**Exercise.** A particle crosses the model barrier $V_0\,\mathrm{sech}^2(q/a)$. Its rate factor $\kappa$ is the rate divided by the classical one, $\omega$ is set by the curvature at the barrier top, and $u=\hbar\omega/k_BT$. Three simple formulas compete with the exact quantum result. "Closest" means the smallest absolute error in $\kappa$.

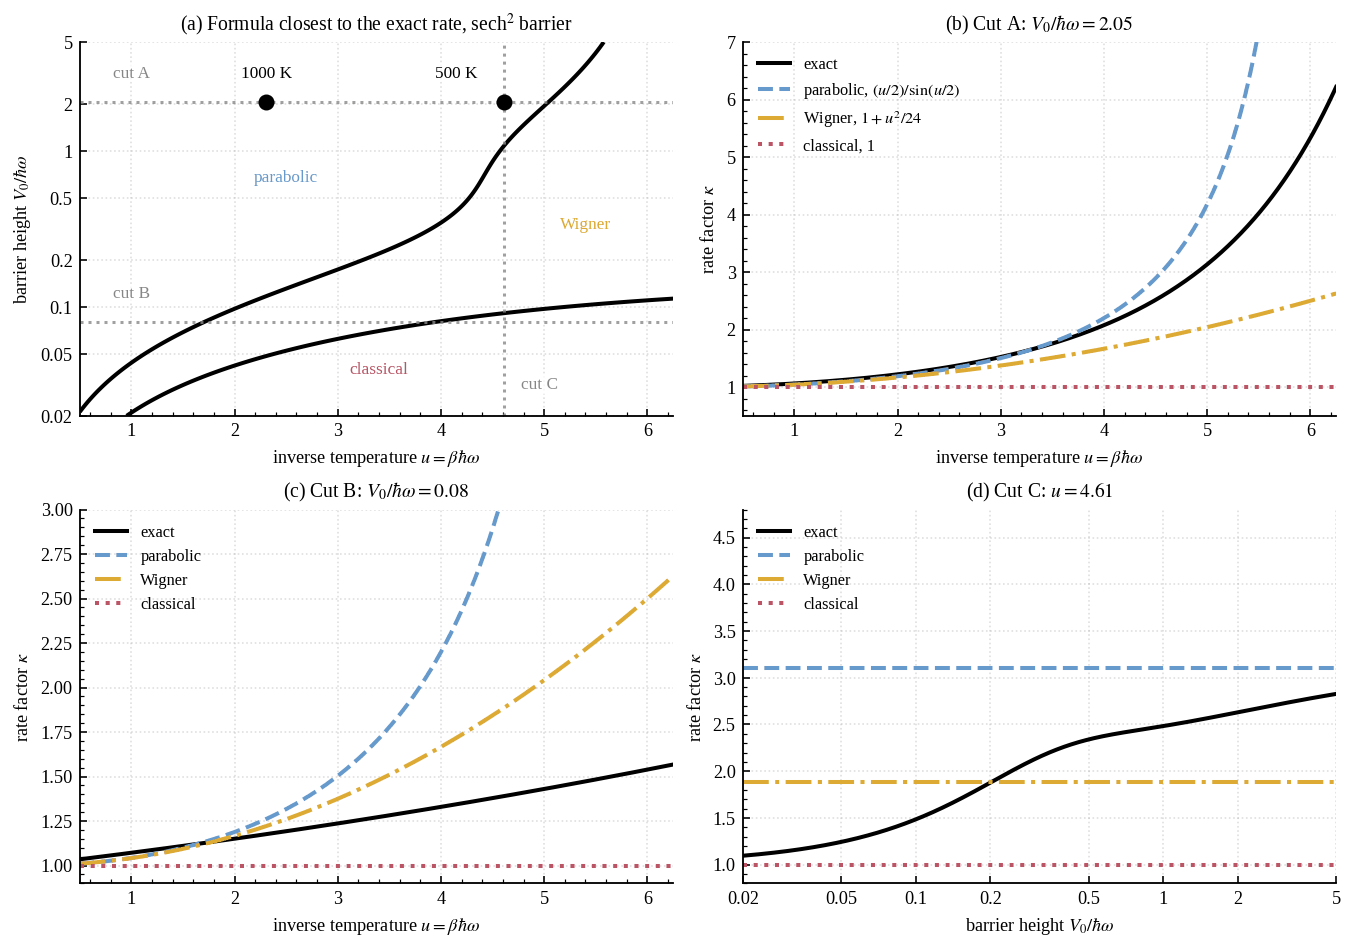

Cool the particle along cut A, then along cut B, moving from left to right.

1. At which $u$ does the closest formula change? For cut A, convert to kelvin.
2. At each change, how large is the error of the closest formula, in percent of the exact $\kappa$?
3. On cut A, would you use the winning formula at $u=6$?

**Solution.**

**1.** In panel (a), cut A meets a black boundary once, at $u\approx5.0$. Since $uT$ is constant for fixed $\omega$, the 500 K point at $u\approx4.6$ gives

$$T\approx500\ \text{K}\times\frac{4.6}{5.0}=460\ \text{K}.$$

Cut B meets two boundaries: parabolic gives way to Wigner at $u\approx1.7$, and Wigner to classical at $u\approx3.9$.

**2.** On a boundary two formulas tie, so the exact curve lies midway between them. Half their separation is the error. At $u\approx1.7$ the curves nearly touch, so use the formulas in the legend of (b): they give 1.131 and 1.120.

| change | read in | exact $\kappa$ | error |
|---|---|---|---|
| A, $u\approx5.0$ | (b) | 3.1 | $1.1/3.1\approx35\%$ |
| B, $u\approx1.7$ | (c) | 1.13 | $0.0055/1.13\approx0.5\%$ |
| B, $u\approx3.9$ | (c) | 1.3 | $0.3/1.3\approx23\%$ |

The second row is harmless because Wigner's formula is the start of the parabolic formula's series in $u$: at small $u$ the two have barely separated.

**3.** No. Wigner wins there, but in (b) it gives 2.5 where the exact curve has passed 5, so it misses more than half the rate. It wins because the parabolic formula diverges at $u=2\pi$. An inverted parabola falls without limit and admits tunnelling at ever lower energies, whereas this barrier has a floor at $V=0$.

The map ranks the formulas; only the cuts show whether the winner is good enough.